# Why the mixed pair meets faster

Spheres diffusing in still water at 25 °C, sticking on first touch. The rate constant for contacts in the steady state is $K = 4\pi(a_1+a_2)(D_1+D_2)$: contact distance times relative diffusivity, with $a$ the radii and $D$ the Stokes–Einstein diffusivities. Plotted as mean radius against mean diffusivity, each pair becomes a rectangle of area $K/(16\pi)$.

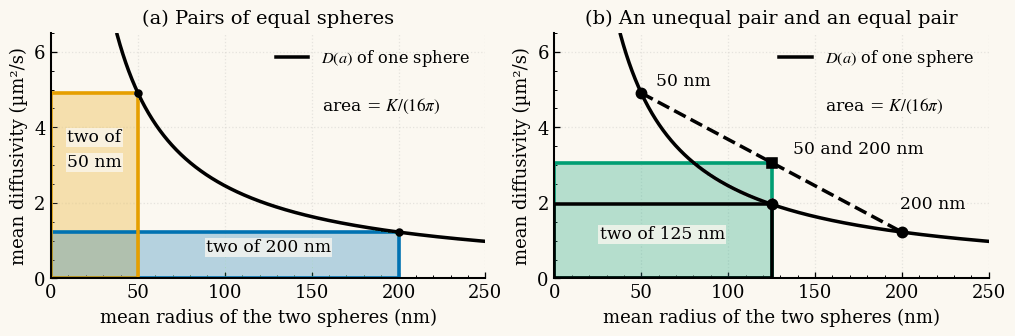

The orange and blue rectangles in (a) have equal areas, as they should: $D \propto 1/a$, so size cancels. But in (b) the green rectangle sticks out above the black-edged one. Same width, same total radius, more contacts. Where does the extra strip come from?

Idea: the two spheres divide the work. The large one supplies the target, the small one the motion.

Test: start with two 50 nm spheres and swap one for a 200 nm sphere. The width goes from 50 to 125 nm, a factor of 2.5. For the height, I compare the 50 nm dot in (b) with the black square: about 0.63 of it survives. So the area changes by

$$2.5 \times 0.63 \approx 1.6 .$$

The radii alone give

$$\frac{(a_1+a_2)^2}{4a_1a_2} = \frac{250^2}{4\times 50\times 200} = 1.56 .$$

Good. And the green and black tops at 125 nm should stand in this same ratio. They do.

So the swap pays because the loss is capped. However big the new partner, the remaining small sphere keeps its own $D$, and the mean can never fall below half the starting height. The width has no such cap.

The dashed line says the same for any two radii. Its midpoint is the mixed pair, and since $1/a$ curves upward, that midpoint always lies above the curve. The strip vanishes only when the two dots merge, so equal spheres are the slowest pair.

This holds for spheres that move independently, with no forces between them. The liquid squeezed out of the closing gap, left out here, would slow the last approach.